Sigmoidal removal of one S–Hf–S trilayer

Model and conventions

I divide the top trilayer of chlorinated HfS2 into columns. Each column holds one top sulfur atom, one hafnium atom and one bottom sulfur atom. The premises of my model are these.

(a) The atoms of a column leave in the order top S, Hf, bottom S. An atom can leave once nothing of its own column lies above it.
(b) A small ion fluence dF (ions per area) removes the exposed atom of a column with probability s dF, whatever happened before. The cross-section s is an area and has the same value for all three steps, until Problem 6 relaxes this.
(c) One ion removes at most one atom from a given column.
(d) Chlorination is complete before the Ar ions arrive, and s refers to this chlorinated state. The trilayer below is unchlorinated, and I set its removal cross-section to zero.

I count Hf and S atoms and leave chlorine out of the count. The dimensionless dose is g = sF. I write U for the fraction of columns not fully removed and R = 1 − U for the fraction fully removed.

Problem 1. One step

Suppose a column needed a single removal event. What fraction of columns would survive a dose g, and what shape would the removal curve have?

Solution. Let u be the surviving fraction. By premise (b) the increment dF removes the fraction s dF of the survivors, so

du/dF = −s u, or du/dg = −u.

With u(0) = 1 this gives u = e⁻ᵍ. The removed fraction 1 − e⁻ᵍ has slope e⁻ᵍ, which is largest at g = 0 and falls from there. A single step therefore gives a curve that starts at full speed and has no inflection. A sigmoid has to come from the sequence.

Problem 2. Three steps in order

Find the fraction of columns in each stage of removal, and from it U(g).

Solution. I label a column by the number of atoms it has lost:

p₀: intact
p₁: top S gone
p₂: top S and Hf gone
p₃: empty

Each stage is fed by the one before it and drained at the unit rate of Problem 1:

dp₀/dg = −p₀
dp₁/dg = p₀ − p₁
dp₂/dg = p₁ − p₂
dp₃/dg = p₂

To solve the first three I set pₖ = qₖ e⁻ᵍ. The drain terms cancel and leave

dq₀/dg = 0, dq₁/dg = q₀, dq₂/dg = q₁.

All columns start intact, so q₀(0) = 1 and q₁(0) = q₂(0) = 0. Integrating in turn gives q₀ = 1, q₁ = g, q₂ = g²/2. Hence

p₀ = e⁻ᵍ, p₁ = g e⁻ᵍ, p₂ = (g²/2) e⁻ᵍ.

A column is not fully removed while it is in one of these three stages, so

U = e⁻ᵍ (1 + g + g²/2), R = 1 − e⁻ᵍ (1 + g + g²/2).

These are Poisson probabilities: U is the probability of at most two events when the mean number is g.

Problem 3. The onset

How does complete removal begin, and up to what dose can I trust the leading term to a tenth of its value?

Solution. Expanding R directly means cancelling three orders, so I integrate its rate instead. From Problem 2, dR/dg = p₂, and R(0) = 0, so

R = ∫₀ᵍ (x²/2) e⁻ˣ dx.

For x ≥ 0 the exponential obeys 1 − x ≤ e⁻ˣ ≤ 1. Putting both bounds under the integral gives

g³/6 − g⁴/8 ≤ R ≤ g³/6.

Complete removal therefore starts as g³/6. The shortfall of R below g³/6 is at most the fraction 3g/4 of that term. Requiring 3g/4 ≤ 1/10 gives g ≤ 2/15, and in that range the cubic term overshoots R by no more than a tenth of the term itself.

The power has a direct reading. Three events must fall within the dose, which gives g³, and one of their 3! = 6 orderings is allowed, which gives the factor 1/6.

Problem 4. The steepest point and the apparent threshold

Show that R(g) is a sigmoid and locate its inflection. Then extend the tangent at the inflection down to R = 0. At what dose does it cross, and does that crossing mark a real threshold?

Solution. The first two derivatives are

R′ = (g²/2) e⁻ᵍ
R″ = g (1 − g/2) e⁻ᵍ

R′ vanishes at g = 0 and is positive for g > 0. R″ is positive for 0 < g < 2 and negative for g > 2. The curve thus starts flat, steepens up to g = 2, and then bends over towards R = 1. That is a sigmoid with one inflection at g = 2.

At the inflection

R(2) = 1 − 5e⁻² = 0.323
R′(2) = 2e⁻² = 0.271

The tangent reaches zero at

g* = 2 − R(2)/R′(2) = 2 − (e² − 5)/2 = (9 − e²)/2 = 0.805.

If I had a plot of R on a linear scale, I could read g* as a threshold dose. The model contains no threshold: at g* the fraction 0.0482 of the columns is already empty.

Problem 5. Atoms lost and the composition of what remains

(i) How many atoms per column have left at dose g?
(ii) What is the S/Hf ratio of everything that remains of the trilayer?

Solution. (i) The mean number lost is

M = p₁ + 2p₂ + 3p₃ = 3 − e⁻ᵍ (3 + 2g + g²/2),

where I used p₃ = 1 − p₀ − p₁ − p₂. Its derivative follows from the rate equations. Every column that is not empty loses atoms at unit rate, so

dM/dg = p₀ + p₁ + p₂ = U.

Since U(0) = 1, atom loss starts linearly, as M ≈ g, while complete removal starts as g³/6. The two signals measure different things. M/3 is the fraction of atoms gone, and R is the fraction of columns cleared.

The plot below shows M/3 and R against the dose g for equal cross-sections, with the single-step removal 1 − e⁻ᵍ of Problem 1 for comparison. The single-step curve and M/3 both rise at once from g = 0, while R starts flat and is steepest at the marked inflection, g = 2. Between the start and full removal, R lies below M/3 because some columns have lost only one or two atoms.

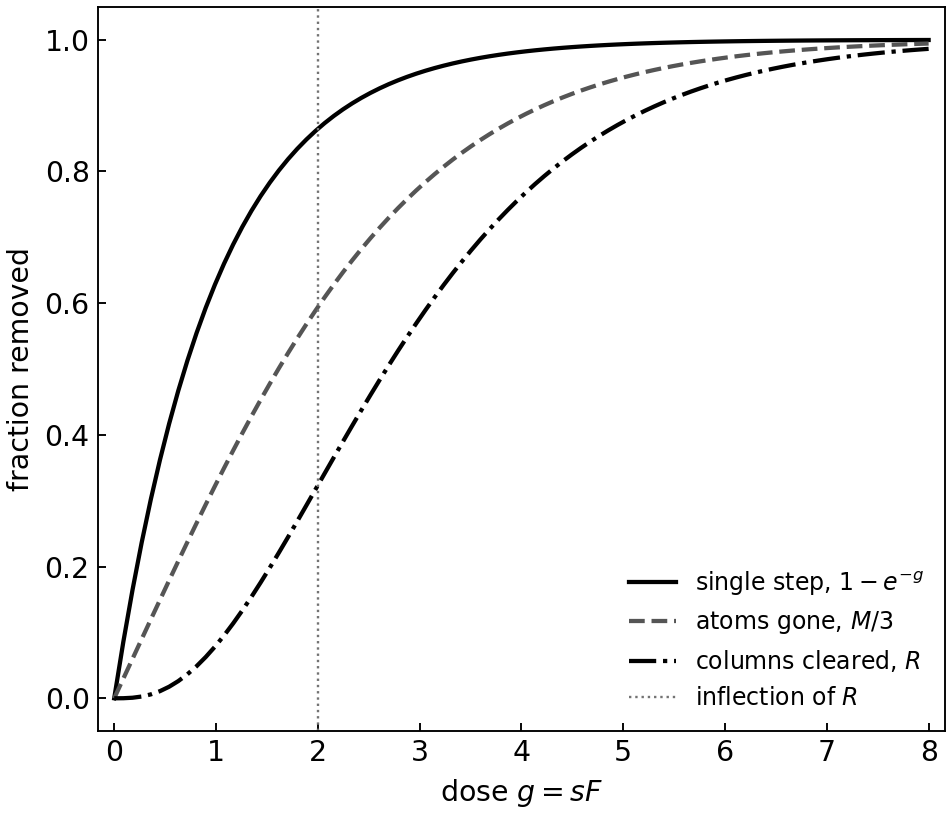

(ii) An intact column holds two S and one Hf. After the first event it holds one S and one Hf, and after the second one S. Per original column,

S: 2p₀ + p₁ + p₂ = e⁻ᵍ (2 + g + g²/2)
Hf: p₀ + p₁ = e⁻ᵍ (1 + g)

and the ratio is

X = (2 + g + g²/2)/(1 + g).

Differentiating,

dX/dg = (g²/2 + g − 1)/(1 + g)².

The numerator is negative from g = 0 up to its positive root g = √3 − 1 and positive beyond, so X has its minimum there. At the root g²/2 + g = 1, which makes the numerator of X equal to 3 and its denominator √3. The minimum is therefore X = √3 = 1.73.

The remainder first becomes poor in sulfur, because top S leaves first. Later it becomes rich in sulfur, because bottom S is left behind. The ratio returns to 2 when 2 + g + g²/2 = 2 + 2g, which for g > 0 means g = 2.

This is the inflection dose of Problem 4, and the agreement has a reason. The sulfur excess over stoichiometry is S − 2Hf = p₂ − p₁, and the curvature is R″ = dp₂/dg = p₁ − p₂. Both vanish together. With equal cross-sections, the remainder passes back through the ratio 2 exactly when columns are being cleared fastest.

Problem 6. Unequal cross-sections

Let the three steps have cross-sections s₁, s₂, s₃. What becomes of the onset and of the mean fluence needed to clear a column? Can I infer the second from the first?

Solution. In terms of F the equations read

dp₀/dF = −s₁p₀
dp₁/dF = s₁p₀ − s₂p₁
dp₂/dF = s₂p₁ − s₃p₂
dp₃/dF = s₃p₂

To leading order at small F I integrate upwards: p₀ ≈ 1, p₁ ≈ s₁F, p₂ ≈ s₁s₂F²/2, and

R = p₃ ≈ s₁s₂s₃F³/6.

The cubic power survives. The onset measures the geometric mean s̄ = (s₁s₂s₃)^(1/3).

The fluence to clear a column is the sum of three exponentially distributed waits with means 1/s₁, 1/s₂ and 1/s₃. Its mean is

⟨F⟩ = 1/s₁ + 1/s₂ + 1/s₃.

The inequality between arithmetic and geometric means, applied to the three numbers 1/sᵢ, gives

⟨F⟩ ≥ 3/s̄,

with equality when all three are equal. The onset therefore supplies a lower bound on the mean clearing fluence.

As an example I assume s₁ = s₃ = s and s₂ = s/4, a slow hafnium step. The onset is four times weaker than with equal cross-sections, and ⟨F⟩ rises from 3/s to 6/s. The estimate 3/s̄ from the onset would be 4.76/s, which is too small.

Problem 7. An Ar-ion pulse on chlorinated HfS2

I return to equal cross-sections and assume s = 0.02 nm² for the chlorinated trilayer. The Ar-ion flux is J = 10¹⁵ cm⁻² s⁻¹, constant during the pulse.

(i) Follow the removal for pulses of 2, 5, 10, 20 and 40 s.
(ii) How long must the pulse be to leave the fraction 0.01 of columns not fully removed?
(iii) What would a single-step estimate with the same s have left behind?
(iv) The wafer edge receives 0.9 times the central flux. What remains there after the pulse of part (ii)?

All results below are those of the model with this assumed s.

Solution. (i) The fluence is F = Jt, so g = sJt, and the dose grows at sJ = 0.200 per second. With R from Problem 2 and M and X from Problem 5:

t = 2 s: g = 0.400, R = 0.00793, M/3 = 0.133, X = 1.77
t = 5 s: g = 1, R = 0.0803, M/3 = 0.326, X = 1.75
t = 10 s: g = 2, R = 0.323, M/3 = 0.594, X = 2
t = 20 s: g = 4, R = 0.762, M/3 = 0.884, X = 2.80
t = 40 s: g = 8, R = 0.986, M/3 = 0.994, X = 4.67

The second line shows the trap. After 5 s the atom count says that the fraction 0.326 of the trilayer has gone, while the fraction of cleared columns is 0.0803. The difference sits in columns that have lost one or two atoms.

The landmarks of the earlier problems translate into times through t = g/(sJ):

end of the guaranteed cubic range, g = 2/15: 0.667 s
lowest S/Hf ratio, g = √3 − 1: 3.66 s
apparent threshold, g*: 4.03 s
inflection and return to S/Hf = 2, g = 2: 10 s

(ii) I need the root of

e⁻ᵍ (1 + g + g²/2) = 0.01.

U falls steadily from 1 to 0, since U′ = −(g²/2) e⁻ᵍ, so there is one root. Numerically it is g = 8.41, and the pulse lasts

t = g/(sJ) = 42.0 s.

(iii) A single step would need e⁻ᵍ = 0.01, so g = 4.61 and a pulse of 23.0 s. After that pulse the ordered trilayer still has the fraction

U = 0.162

of its columns not fully removed. This is 16.2 times the target. The factor is the polynomial 1 + g + g²/2 at that dose, so it is the direct price of the two extra steps.

(iv) The edge dose is 0.9 × 8.41 = 7.57, and the fraction left there is U = 0.0193, which is 1.93 times the target. To bring the edge to the target I divide the pulse length by 0.9, which gives 46.7 s. By premise (d) the centre loses nothing from the trilayer below during the added time. Under these premises the longer pulse clears the edge, and the removal per cycle still saturates at one trilayer.